# Norm conservation and the exterior Hartree potential

**Conventions.** Hartree atomic units are used: lengths are in bohr and energies in hartree, with 1 hartree = 27.211 eV. An atomic shell holds $f>0$ electrons and has the real radial function $u(r)/r$. Its spherically averaged density is

$$n(r)=\frac{f\,u(r)^2}{4\pi r^2}.$$

Every $u$ is continuous, vanishes at least as fast as $r$ at the origin and decays exponentially at large $r$. The Hartree potential $V$ is the potential energy of an electron in the field of the whole density $n$. It obeys $\nabla^2V=-4\pi n$, and for a single atom it tends to zero at infinity.

The labels AE and PS mark the all-electron and the pseudo function. Three premises hold throughout:

- The all-electron function is normalised, $\int_0^\infty u_{\rm AE}^2\,dr=1$.
- Both functions carry the same occupation $f$.
- $u_{\rm PS}=u_{\rm AE}$ for $r\ge r_c$, where $r_c$ is the cutoff radius.

No normalisation is presupposed for $u_{\rm PS}$. Define

$$D(r)=u_{\rm PS}^2-u_{\rm AE}^2,\qquad q(r)=\int_0^r D(s)\,ds,\qquad \Delta Q=q(r_c),\qquad \Delta V=V_{\rm PS}-V_{\rm AE}.$$

The number $\Delta Q$ is the norm defect, and norm conservation means $\Delta Q=0$.

## Problem 1. The potential of one shell

(a) Use Gauss's law to express $V(r)$ through $u$, and find $V(0)$.

(b) Find how far $V_{\rm AE}(r)$ lies below the point-charge potential $f/r$.

**Solution.**

(a) A sphere of radius $r$ contains $fQ(r)$ electrons, where $Q(r)=\int_0^r u^2\,ds$. Integrating Poisson's equation over this sphere gives $4\pi r^2V'(r)=-4\pi fQ(r)$, so that

$$V'(r)=-\frac{fQ(r)}{r^2}.\tag{1}$$

With $V(\infty)=0$ it follows that $V(r)=f\int_r^\infty Q(s)\,s^{-2}\,ds$. Integrate by parts, using $Q'=u^2$ and the fact that $Q$ is bounded:

$$V(r)=f\left[\frac{Q(r)}{r}+\int_r^\infty\frac{u(s)^2}{s}\,ds\right].\tag{2}$$

The charge inside $r$ enters through its total amount. Each layer outside $r$ enters with the inverse of its own radius. Near the origin $Q=O(r^3)$, so the first term vanishes there and

$$V(0)=f\int_0^\infty\frac{u^2}{r}\,dr .$$

(b) For the normalised function, $Q(r)=1-\int_r^\infty u_{\rm AE}^2\,ds$. Inserting this in (2) gives

$$V_{\rm AE}(r)=\frac fr-B(r),\qquad B(r)=f\int_r^\infty u_{\rm AE}^2\left(\frac1r-\frac1s\right)ds.\tag{3}$$

The integrand is non-negative. Hence $B(r)>0$ as long as some of the shell's charge lies beyond $r$.

## Problem 2. The potential outside the cutoff radius

(a) Find $\Delta V$ for $r\ge r_c$, and state when it vanishes.

(b) Extend the result to several shells.

**Solution.**

(a) Equation (2) is linear in $u^2$, and the occupations are equal. Subtraction therefore gives

$$\Delta V(r)=f\left[\frac{q(r)}{r}+\int_r^\infty\frac{D(s)}{s}\,ds\right].\tag{4}$$

For $r\ge r_c$ the function $D$ is zero over the whole range of the integral, and $q(r)$ keeps the value $\Delta Q$. Thus

$$\boxed{\Delta V(r)=\frac{f\,\Delta Q}{r}\qquad(r\ge r_c).}\tag{5}$$

The two spherical Hartree potentials agree outside $r_c$ if and only if $\Delta Q=0$. The two conditions on the pseudo function act on different terms of (2). Equal tails make the outer integrals equal, and equal norms inside $r_c$ then make the enclosed charges equal. The shape of $u_{\rm PS}$ inside $r_c$ does not enter otherwise.

A positive defect acts outside $r_c$ like $f\Delta Q$ extra electrons placed at the nucleus, and it raises the potential energy of an electron. When $\Delta Q=0$, the common exterior potential is $f/r-B(r)$, by (3).

(b) Let shell $i$ have occupation $f_i$, defect $\Delta Q_i$ and its own cutoff radius. The densities add, and so do the potentials. Beyond the largest cutoff radius,

$$\Delta V(r)=\frac1r\sum_i f_i\,\Delta Q_i .$$

For one set of occupations, defects of opposite sign can cancel. If the sum is to vanish for every set of occupations, with the radial functions held fixed, each $\Delta Q_i$ must vanish separately.

## Problem 3. The potential inside the cutoff radius

(a) Give $\Delta V$ for $r\le r_c$, once through $D$ and once through $q$, and evaluate it at the nucleus.

(b) Let $\Delta Q=0$. Can $\Delta V$ vanish throughout the sphere? Must it vanish at the nucleus?

**Solution.**

(a) In (4) the integral now ends at $r_c$:

$$\Delta V(r)=f\left[\frac{q(r)}{r}+\int_r^{r_c}\frac{D(s)}{s}\,ds\right].\tag{6}$$

For the second form, (1) gives $\Delta V'=-fq/r^2$. Integrate this inward from the value $f\Delta Q/r_c$ that (5) fixes at the surface:

$$\Delta V(r)=\frac{f\,\Delta Q}{r_c}+f\int_r^{r_c}\frac{q(s)}{s^2}\,ds.\tag{7}$$

Since $q=O(r^3)$, both forms have a finite limit at the origin:

$$\boxed{\Delta V(0)=f\int_0^{r_c}\frac{u_{\rm PS}^2-u_{\rm AE}^2}{r}\,dr=\frac{f\,\Delta Q}{r_c}+f\int_0^{r_c}\frac{q(r)}{r^2}\,dr.}\tag{8}$$

(b) With $\Delta Q=0$, both $\Delta V$ and $\Delta V'$ vanish at $r_c$. Inside the sphere, the radial form of Poisson's equation reads

$$\frac{d^2}{dr^2}\bigl(r\,\Delta V\bigr)=-\frac{fD}{r}.$$

If $\Delta V$ were zero throughout the sphere, $D$ would be zero there too. A pseudo function that changes the density therefore changes the potential somewhere inside $r_c$.

At the nucleus, (8) weights $D$ with $1/r$, whereas the norm weights it with 1. In terms of $q$, norm conservation fixes the end value $q(r_c)$, while $\Delta V(0)$ depends on $q$ over the whole interval. Suppose, for example, that charge is moved outward, so that $q\le0$ everywhere and $q<0$ on some interval. Then (8) gives $\Delta V(0)<0$ although $\Delta Q=0$.

Norm conservation thus does not force $\Delta V(0)$ to vanish. A zero at the nucleus requires the separate condition $\int_0^{r_c}q\,r^{-2}\,dr=0$.

## Problem 4. Rescaling in place of norm conservation

A pseudo function with $\Delta Q\neq0$ is multiplied by a constant so that its total norm becomes 1. Does this restore the all-electron potential outside $r_c$?

**Solution.**

The total norm of $u_{\rm PS}$ is $1+\Delta Q$, so the rescaled function is $\hat u=u_{\rm PS}/\sqrt{1+\Delta Q}$. By linearity its potential is $\hat V=V_{\rm PS}/(1+\Delta Q)$. For $r\ge r_c$, equations (5) and (3) give

$$\hat V-V_{\rm AE}=\frac{V_{\rm AE}+f\Delta Q/r}{1+\Delta Q}-V_{\rm AE}=\frac{\Delta Q}{1+\Delta Q}\,B(r).\tag{9}$$

From (3), $B(r)\le(f/r)\int_r^\infty u_{\rm AE}^2\,ds$, which decays exponentially. Rescaling therefore removes the $1/r$ tail of the error. A difference remains at every radius beyond which the shell still has charge, because $\hat u$ no longer equals $u_{\rm AE}$ outside $r_c$. The all-electron exterior potential is not restored.

## Problem 5. A lattice of pseudised atoms

Identical atoms occupy the sites $\mathbf R$ of a Bravais lattice with primitive cell volume $\Omega$. Their spheres of radius $r_c$ do not overlap. The crystal density is a rigid sum of spherical atomic densities, and all charges other than the pseudised shell are the same in both descriptions.

(a) For $\Delta Q=0$, find the change of the Hartree potential between the spheres and its cell average.

(b) Show how a norm defect appears in the Fourier coefficients.

**Solution.**

(a) The sum $\Delta V_{\rm lat}(\mathbf r)=\sum_{\mathbf R}\Delta V(|\mathbf r-\mathbf R|)$ is periodic and solves Poisson's equation for the difference density. By (5), each term vanishes outside its own sphere. Hence $\Delta V_{\rm lat}=0$ between the spheres, and inside a sphere it equals the single-atom result (6).

There is one sphere per cell. Integrate by parts twice, using first $\Delta V(r_c)=0$ and $\Delta V'=-fq/r^2$, then $q(r_c)=0$ and $q'=D$:

$$4\pi\int_0^{r_c}r^2\,\Delta V\,dr=\frac{4\pi f}{3}\int_0^{r_c}r\,q\,dr=-\frac{2\pi f}{3}\int_0^{r_c}r^2D\,dr .$$

The cell average is therefore

$$\overline{\Delta V}=-\frac{2\pi f}{3\Omega}\,M_2,\qquad M_2=\int_0^{r_c}r^2D\,dr.\tag{10}$$

A periodic solution of Poisson's equation requires a neutral cell, so each crystal Hartree potential is defined with a uniform neutralising background. This background is the same in both descriptions because $\Delta Q=0$. Each potential is then determined up to a constant. If the constant is fixed by giving each Hartree potential zero cell average, their difference is $\Delta V_{\rm lat}-\overline{\Delta V}$. Between the spheres the two potentials then differ by the uniform offset $-\overline{\Delta V}$, which produces no force.

(b) For a reciprocal lattice vector of length $G\ne0$, Poisson's equation multiplies the Fourier coefficient of the density by $4\pi/G^2$. The angular average of $e^{-i\mathbf G\cdot\mathbf r}$ is $\sin(Gr)/(Gr)$, so

$$\Delta V_G=\frac{4\pi f}{\Omega G^2}\int_0^{r_c}D(r)\,\frac{\sin Gr}{Gr}\,dr .$$

Treat $G$ as a continuous variable and use $\sin(Gr)/(Gr)=1-G^2r^2/6+O(G^4)$:

$$\Delta V_G=\frac{4\pi f\,\Delta Q}{\Omega G^2}-\frac{2\pi f}{3\Omega}\,M_2+O(G^2).$$

A norm defect gives a term that diverges as $G\to0$. Norm conservation removes this term, and the remaining limit is the average (10).

## Problem 6. An s-type pseudo function with a prescribed norm

Put $t=r/r_c$ and $w=1-t^2$. For $r\le r_c$ take

$$u_{\rm PS}=t\,g(w),\qquad g(w)=c_0+c_1w+c_2w^2+c_3w^3.\tag{11}$$

Assume that $u_{\rm AE}$ is twice differentiable at $r_c$ and that $u_{\rm AE}(r_c)>0$.

(a) Match the value and the first two derivatives at $r_c$.

(b) Fix $c_3$ so that the defect takes a prescribed value $\Delta Q$, and give a test for nodes.

(c) Evaluate the integrals of $u_{\rm PS}^2$ needed in (8) and (10).

**Solution.**

(a) Since $dw/dt=-2t$,

$$\frac{du_{\rm PS}}{dt}=g-2t^2g',\qquad \frac{d^2u_{\rm PS}}{dt^2}=-6t\,g'+4t^3g'',$$

where the primes on $g$ denote derivatives with respect to $w$. At $t=1$, where $w=0$, the value and the two derivatives are $c_0$, $c_0-2c_1$ and $8c_2-6c_1$. Matching gives

$$c_0=u_{\rm AE}(r_c),\qquad c_1=\frac{c_0-r_c\,u_{\rm AE}'(r_c)}{2},\qquad c_2=\frac{r_c^2\,u_{\rm AE}''(r_c)+6c_1}{8}.\tag{12}$$

The coefficient $c_3$ remains free, so smooth matching does not determine the norm.

(b) Define $I_k=\int_0^1t^2w^k\,dt$. Then $I_0=1/3$. An integration by parts gives $I_k=\tfrac{2k}{3}(I_{k-1}-I_k)$, that is, $I_k=2k\,I_{k-1}/(2k+3)$. The norm inside the sphere is quadratic in $c_3$:

$$\int_0^{r_c}u_{\rm PS}^2\,dr=N_0+2N_1c_3+N_2c_3^2,\tag{13}$$

with

$$N_0=r_c\left[c_0^2I_0+2c_0c_1I_1+(c_1^2+2c_0c_2)I_2+2c_1c_2I_3+c_2^2I_4\right],$$

$$N_1=r_c\,(c_0I_3+c_1I_4+c_2I_5),\qquad N_2=r_cI_6 .$$

Set (13) equal to $Q_c+\Delta Q$, where $Q_c=\int_0^{r_c}u_{\rm AE}^2\,dr$. Provided the radicand is non-negative, the real solutions are

$$c_3^{\pm}=\frac{-N_1\pm\sqrt{N_1^2-N_2\,(N_0-Q_c-\Delta Q)}}{N_2}.\tag{14}$$

For the node test, let $\sigma=g(1)=c_0+c_1+c_2+c_3$ and write

$$g=c_0(1-w^3)+c_1(w-w^3)+c_2(w^2-w^3)+\sigma w^3 .$$

If $c_0$, $c_1$, $c_2$ and $\sigma$ are all positive, then $g>0$ on $0\le w\le1$, and $u_{\rm PS}$ has no node in $0<r\le r_c$. If $\sigma<0$, then $g(0)$ and $g(1)$ have opposite signs and there is a node.

(c) Use $t\,dt=-dw/2$ for the first integral and $t^4=t^2(1-w)$ for the second. With $j$ and $k$ running from 0 to 3,

$$\int_0^{r_c}\frac{u_{\rm PS}^2}{r}\,dr=\frac12\sum_{j,k}\frac{c_jc_k}{j+k+1},\qquad \int_0^{r_c}r^2u_{\rm PS}^2\,dr=r_c^3\sum_{j,k}c_jc_k\,(I_{j+k}-I_{j+k+1}).\tag{15}$$

## Problem 7. A model of the Ga 4s shell

Represent the Ga 4s shell, with $f$ = 2, by a normalised hydrogenic 4s function with an assumed effective charge $Z$ = 12:

$$u_{\rm AE}=\frac{\sqrt Z}{8}\,x\,p(x)\,e^{-x/2},\qquad p(x)=\frac{x^3}{6}-2x^2+6x-4,\qquad x=\frac{Zr}{2}.\tag{16}$$

Take an assumed cutoff radius $r_c$ = 2.5 bohr. All numbers that follow from these parameters belong to the model.

(a) Show that all nodes of $u_{\rm AE}$ lie inside $r_c$, and compute $Q_c$.

(b) Construct a nodeless norm-conserving pseudo function, and a second nodeless one with $\Delta Q$ = 0.01.

**Solution.**

(a) The cubic satisfies $p(0)<0$, $p(1)>0$ and $p(4)<0$. Written as $p=x^2(x-12)/6+6x-4$, it is seen to be positive for $x\ge12$. Its three zeros therefore lie below $x=12$. The cutoff corresponds to $x_c=Zr_c/2$ = 15, so all three nodes are inside the sphere and $u_{\rm AE}(r_c)>0$.

From (16), $u_{\rm AE}^2\,dr=x^2p^2e^{-x}\,dx/32$. For $m\ge-2$, repeated integration by parts gives the tail integrals as finite sums:

$$T_m(r)=\int_r^\infty s^m u_{\rm AE}^2\,ds=\frac1{32}\left(\frac2Z\right)^{m}e^{-x}\sum_{k\ge0}\frac{d^k}{dx^k}\left[x^{m+2}p(x)^2\right].\tag{17}$$

At the origin, $T_0(0)=1$ and $T_{-1}(0)=Z/16$. At the cutoff, $T_0(r_c)$ = 0.2170, so the norm inside the sphere is $Q_c=1-T_0(r_c)$ = 0.7830.

(b) Differentiating (16) gives

$$\frac{r\,u_{\rm AE}'}{u_{\rm AE}}=1+\frac{x}{p}\frac{dp}{dx}-\frac x2,\qquad \frac{r^2u_{\rm AE}''}{u_{\rm AE}}=\frac{x^2}{4}-4x .$$

In atomic units, (12) then yields $c_0$ = 0.7131, $c_1$ = 1.098 and $c_2$ = 0.4892, all positive. The coefficients of (13) are $N_0$ = 1.467, $N_1$ = 0.2267 and $N_2$ = 0.05683. The choice $c_3=0$ would join smoothly to the tail and yet have the defect $N_0-Q_c$ = 0.684.

Equation (14) gives:

| Prescribed $\Delta Q$ | Root | $c_3$ | $\sigma$ | Node inside $r_c$ |
|---|---|---|---|---|
| 0 | $c_3^+$ | −2.019 | 0.282 | no |
| 0 | $c_3^-$ | −5.959 | −3.66 | yes |
| 0.01 | $c_3^+$ | −1.974 | 0.326 | no |

The first row is the required norm-conserving function. The third row is the function with the prescribed defect.

## Problem 8. Ga 4s in GaAs

Place the model shell of Problem 7 on the Ga sites of a zinc blende lattice with an assumed cubic lattice constant $a$ = 10.7 bohr. All other charges are frozen and are the same in both descriptions.

(a) For one Ga atom, find $\Delta V$ at the nucleus, inside the sphere, at $r_c$ and at a nearest As site, for both nodeless pseudo functions.

(b) How small must $|\Delta Q|$ be if the error from one Ga atom at that As site is not to exceed the fraction $\eta$ = 0.01 of the band gap? Use $E_g$ = 1.42 eV, the compiled value for GaAs at 300 K (Wing 2021). What does rescaling achieve for the function with the defect?

(c) For the norm-conserving function, find the change of the Hartree potential in the crystal.

**Solution.**

(a) In zinc blende the Ga sites form a face-centred cubic lattice, and the nearest As site lies at $d=\sqrt3\,a/4$ = 4.63 bohr. Since $d>r_c$, equation (5) applies there.

For the norm-conserving function, (15) and (17) give the integrals that enter (8):

- $\int_0^{r_c}u_{\rm PS}^2\,r^{-1}\,dr$ = 0.4444 bohr$^{-1}$,
- $\int_0^{r_c}u_{\rm AE}^2\,r^{-1}\,dr=Z/16-T_{-1}(r_c)$ = 0.6733 bohr$^{-1}$.

Hence $\Delta V(0)$ = −0.458 hartree = −12.5 eV. The all-electron value is $V_{\rm AE}(0)=fZ/16$ = 40.8 eV. The pseudo potential $V_{\rm PS}$ at the nucleus is thus lower by 30.5 percent, although the two functions have the same norm.

At the cutoff, (2) gives the same value for both functions, $f[Q_c/r_c+T_{-1}(r_c)]$ = 21.2 eV.

In the table, the interior entries follow from (8) and from quadrature of (6), and the last two rows follow from (5).

| Radius | $\Delta V$ in eV, $\Delta Q=0$ | $\Delta V$ in eV, $\Delta Q$ = 0.01 |
|---|---|---|
| 0 | −12.5 | −12.0 |
| $r_c/4$ | −3.99 | −3.54 |
| $r_c/2$ | −0.570 | −0.187 |
| $3r_c/4$ | 0.0220 | 0.311 |
| $r_c$ | 0 | 0.218 |
| $d$ | 0 | 0.117 |

(b) By (5), the requirement is $f|\Delta Q|/d\le\eta E_g$, with $E_g$ in hartree. Therefore

$$|\Delta Q|\le\frac{\eta\,E_g\,d}{f},$$

and the bound is 0.00121. The defect of 0.01 exceeds it: its error at the As site is 117 meV, against the allowed 14.2 meV.

For the rescaled function use (9), with $B(r)=f[T_0(r)/r-T_{-1}(r)]$. The error becomes 5.45 meV at $r_c$ and 7.74 × 10⁻⁴ meV at the As site. The rescaled function meets the tolerance at that site, but its density everywhere outside $r_c$ is too low by the fraction $\Delta Q/(1+\Delta Q)$ = 0.00990. The norm-conserving function reproduces both the density and the potential there.

How far beyond the sphere does the error of each function reach? The plot shows the error of the Hartree potential of one Ga atom from $r_c/2$ out to the nearest As site, for $f$ = 2, $Z$ = 12 and $r_c$ = 2.5 bohr. With $\Delta Q=0$ the error vanishes for $r\ge r_c$, whereas the defect $\Delta Q$ = 0.01 leaves the tail $f\Delta Q/r$, which rescaling reduces to an exponentially decaying remainder of 5.45 meV at $r_c$, barely visible on this scale.

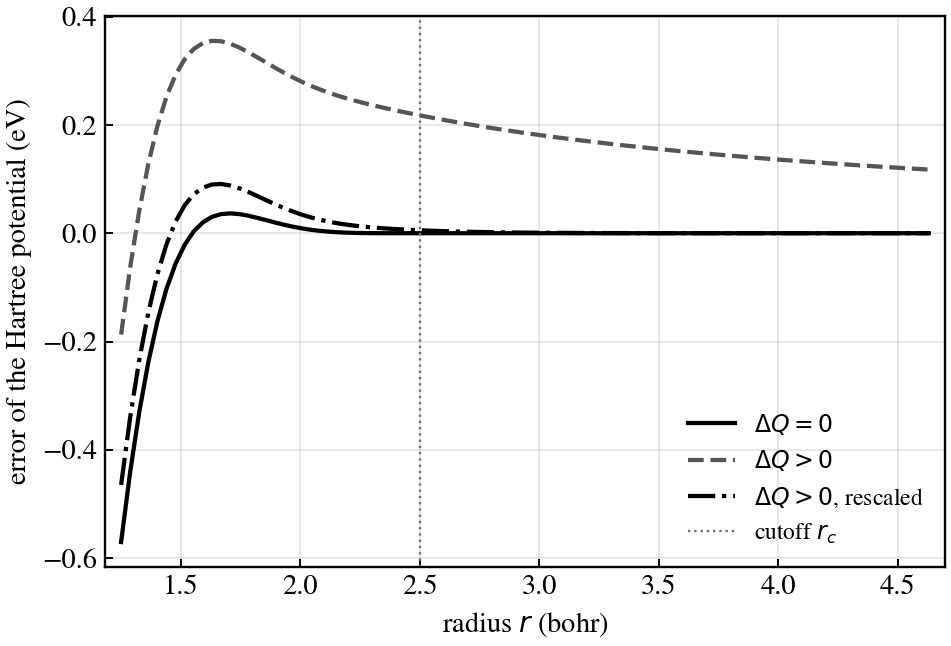

(c) Neighbouring Ga sites are $a/\sqrt2$ = 7.57 bohr apart. This exceeds $2r_c$, so the spheres do not overlap and Problem 5 applies, with $\Omega=a^3/4$ = 306 bohr$^3$. From (15) and (17),

- $\int_0^{r_c}r^2u_{\rm PS}^2\,dr$ = 2.873 bohr$^2$,
- $\int_0^{r_c}r^2u_{\rm AE}^2\,dr=T_2(0)-T_2(r_c)$ = 2.701 bohr$^2$.

Their difference is $M_2$ = 0.172 bohr$^2$, and (10) gives $\overline{\Delta V}$ = −64.2 meV.

In this model of GaAs, the norm-conserving replacement of the Ga 4s function gives $\Delta V_{\rm lat}=0$ at every point outside the Ga spheres, including the As nuclei, and $\Delta V_{\rm lat}$ = −12.5 eV at each Ga nucleus. If both Hartree potentials, taken with the same uniform neutralising background, are instead referred to zero cell average, the one built from the pseudo function lies above the all-electron one by the constant 64.2 meV throughout the region outside the Ga spheres.